# Appendix: Response of a self-promoted monolayer to its growth conditions

## Model and growth law

Octadecylphosphonic acid adsorbing from solution on aluminium oxide is modelled with the following premises. The oxide offers equivalent sites, of which a fraction $x$ is occupied. Binding is irreversible, and the temperature and the concentration $c$ at the surface stay constant during a run. An empty site fills by a direct path with rate constant $k=k_a c$, or by a path assisted by adsorbed chains with rate constant $kKx$. The promotion factor $K\ge 0$ is dimensionless and independent of $c$, and neighbours act through the mean coverage. The uptake rate is then

$$\frac{dx}{dt}=r(x)=k(1-x)(1+Kx),\qquad x(0)=0. \tag{A1}$$

The partial fractions

$$\frac{1}{(1-x)(1+Kx)}=\frac{1}{1+K}\left(\frac{1}{1-x}+\frac{K}{1+Kx}\right)$$

give the time needed to reach a coverage $0<x<1$:

$$t(x)=\int_0^x\frac{dy}{r(y)}=\frac{L(x)}{(1+K)k},\qquad L(x)=\ln\frac{1+Kx}{1-x}. \tag{A2}$$

Solving for $x$, with $s=(1+K)kt$, yields

$$x=\frac{1-e^{-s}}{1+Ke^{-s}},\qquad 1-x=\frac{1+K}{e^{s}+K}. \tag{A3}$$

Differentiating (A1) gives $d^2x/dt^2=k\,[K(1-2x)-1]\,r(x)$. Since $r>0$, the curvature changes sign at a positive time if and only if $K>1$. At this inflection $L=\ln K$, so its coverage, time and rate are

$$x^*=\frac{1}{2}\left(1-\frac{1}{K}\right),\qquad t^*=\frac{\ln K}{(1+K)k},\qquad r^*=\frac{k}{4}\,\frac{(1+K)^2}{K}. \tag{A4}$$

The reference state has $c$ = 1 mol/m³ and $T_0$ = 300 K, with the assumed parameters $K$ = 10 and $k_a$ = 0.001 m³/(mol s). All numerical results below belong to this model. Two times describe the growth: $t_{1/2}$, to half coverage, and $t_\mathrm{f}$, to a finishing coverage of 0.99. In the reference state they are 226 s and 636 s, and the inflection lies at $x^*$ = 0.450.

**Question.** In which direction, and by how much, do these quantities move when one condition is changed?

## Two rules for predicting the response

Write the rate as $(1-x)(k+kKx)$. Let a change multiply the direct coefficient $k$ by $a>0$ and the assisted coefficient $kK$ by $b>0$, so that $K$ becomes $bK/a$. Primes mark values after the change.

The first rule is a bound. At each coverage the rate is multiplied by a weighted mean of $a$ and $b$. By the integral in (A2), $t'/t$ therefore lies between $1/a$ and $1/b$.

The second rule is an estimate. Differentiating (A2) at fixed $k$ and $x$, under the integral and in closed form, gives the sensitivity

$$\eta(x)=-\frac{\partial\ln t}{\partial\ln K}=\frac{1}{t}\int_0^x\frac{Ky}{1+Ky}\,\frac{dy}{r(y)}=\frac{K}{1+K}-\frac{Kx}{(1+Kx)L(x)}. \tag{A5}$$

Because $dy/r$ is an element of time, $\eta$ is the time average of the share of uptake carried by the assisted path. For $K>0$ that share rises with coverage and stays below one. Hence $0<\eta<1$, and $\eta$ grows with the target coverage. In the reference state it is 0.574 for $t_{1/2}$ and 0.779 for $t_\mathrm{f}$. Since $t\propto1/k$ at fixed $K$, the response to first order in $\ln a$ and $\ln b$ is

$$\frac{t'}{t}\approx a^{-(1-\eta)}\,b^{-\eta}. \tag{A6}$$

## Change 1: the concentration is doubled

*Reasoning.* Both paths speed up alike, $a=b$ = 2. The bounds coincide, so the time to each coverage halves and $x^*$ stays fixed. At a fixed immersion time $s$ doubles. For $e^s\gg K$, (A3) then predicts that the uncovered fraction is multiplied by about $e^{-s}$, with the original $s$. For an immersion of 600 s this factor is 0.00136.

*Calculation.* The half time becomes 113 s. By (A3), the uncovered fraction after this immersion falls from 0.0148 to 2.04 × 10⁻⁵, that is, it is multiplied by 0.00138.

## Change 2: the promotion factor is doubled

*Reasoning.* Here $a=1$ and $b$ = 2. The initial rate is unchanged, and the time to a given coverage falls by less than half. Equation (A6) predicts ratios of 0.672 for $t_{1/2}$ and 0.583 for $t_\mathrm{f}$. The finish gains more because the assisted path has a larger average share in it. Since $x^*$ in (A4) increases with $K$, the inflection moves to higher coverage.

*Calculation.* Equation (A2) gives ratios of 0.652 and 0.572. The inflection moves to $x^*$ = 0.475, and the peak rate is multiplied by 1.82.

The bound does not fix the response of $t^*$, whose target coverage itself moves. From (A4), $\partial t^*/\partial K$ has the sign of $1+1/K-\ln K$, a decreasing function that vanishes at $K$ = 3.59. Stronger promotion thus delays the inflection between $K=1$ and this value, and advances it beyond. Here $t^*$ falls from 209 s to 143 s.

## Change 3: the promotion factor is lowered to one

*Reasoning.* With $a=1$ and $b$ = 0.10, growth slows by a factor between 1 and 10. The estimate (A6) for $t_{1/2}$ is 3.75. The inflection reaches the origin, so the rate decreases from the start and the sigmoidal shape is lost.

*Calculation.* The half time grows by a factor of 2.43 and the finishing time by 4.16. The estimate for $t_{1/2}$ is too large: it holds $\eta$ at its starting value, whereas $\eta$ has dropped to 0.197 at $K=1$.

## Change 4: the direct path is made twice as fast

*Reasoning.* Let the surface be altered so that $k$ doubles while $kK$ stays fixed. Then $a$ = 2, $b=1$, and $K$ is halved. Growth is faster, but the inflection moves to lower coverage. The exponent in (A6) is now $1-\eta$, so the half time gains more than the finish, with predicted ratios of 0.744 and 0.858.

*Calculation.* The ratios are 0.718 and 0.837, and $x^*$ = 0.400.

In terms of the reference $k$ and $K$, this change gives a rate proportional to $2+Kx$, and doubling the promotion factor gives one proportional to $1+2xK$. The faster direct path therefore builds up a lead in time until $x=1/K$ and loses it afterwards. Equating the two times from (A2) gives a crossing at $x$ = 0.342. Doubling the direct path reaches lower targets sooner, and doubling the assisted path reaches higher ones sooner.

The plot below shows the coverage from (A3) against time at $T_0$ = 300 K, for the reference state ($k$ = 0.001 s⁻¹, $K$ = 10) and for Changes 1 to 4. The curve for the doubled direct path starts more steeply than that for doubled promotion but is overtaken at $x$ = 0.342, while doubling the concentration speeds up both paths and stays ahead of both curves. With $K$ lowered to 1, growth starts at the reference rate but is no longer sigmoidal.

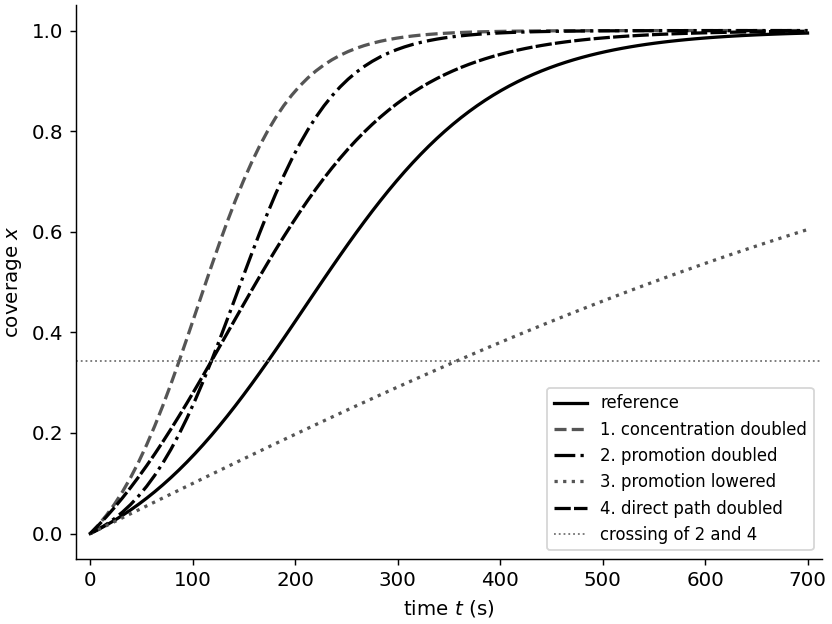

## Change 5: the temperature is raised

Let both paths follow Arrhenius laws with constant prefactors. The direct barrier is assumed to be $E_0$ = 0.5 eV, and the assisted barrier is assumed lower by $\varepsilon$ = 0.1 eV. Then $k\propto e^{-E_0/k_BT}$ and $K\propto e^{\varepsilon/k_BT}$, where $k_B$ is Boltzmann's constant.

*Reasoning.* Warming to 320 K accelerates both paths, with $a$ = 3.35 and $b$ = 2.63. The time ratios must lie between 0.299 and 0.380. Since $b<a$, both $K$ and $x^*$ fall. The chain rule and (A5) give the apparent activation energy

$$E_\mathrm{app}=k_B\frac{\partial\ln t}{\partial(1/T)}=E_0-\eta\,\varepsilon. \tag{A7}$$

At $T_0$ it is 0.443 eV for $t_{1/2}$ and 0.422 eV for $t_\mathrm{f}$, so it depends on the target coverage although both barriers are constant. Holding these values fixed predicts ratios of 0.343 and 0.360.

*Calculation.* The promotion factor falls to 7.85, and (A2) gives ratios of 0.342 and 0.359.

## Change 6: the surface is seeded

*Reasoning.* Let the run start at $x_0$ = 0.05, with the seed chains promoting uptake like any others. The rate depends on time through $x$ alone, so the run follows the reference curve with its first part omitted. Each target above $x_0$ is reached earlier by the same interval $t(x_0)$. Since $x_0<x^*$, the inflection keeps its coverage, and the rate rises throughout the omitted part. The saving therefore lies between $x_0/r(x_0)$ = 35.1 s and $x_0/k$ = 50 s.

*Calculation.* Equation (A2) gives a saving of 41.5 s. This multiplies $t_{1/2}$ by 0.816 and $t_\mathrm{f}$ by 0.935.

## Calculated responses

The table collects the values from (A2) and (A4), with $t(x_0)$ subtracted from the times for the seeded run.

| Case | $K$ | $t_{1/2}$ (s) | $t_\mathrm{f}$ (s) | $x^*$ | $t^*$ (s) |
|---|---|---|---|---|---|
| Reference | 10 | 226 | 636 | 0.450 | 209 |
| 1. Concentration doubled | 10 | 113 | 318 | 0.450 | 105 |
| 2. Promotion doubled | 20 | 147 | 364 | 0.475 | 143 |
| 3. Promotion lowered | 1 | 549 | 2650 | none | none |
| 4. Direct path doubled | 5 | 162 | 532 | 0.400 | 134 |
| 5. Temperature raised | 7.85 | 77.2 | 229 | 0.436 | 69.5 |
| 6. Surface seeded | 10 | 184 | 594 | 0.450 | 168 |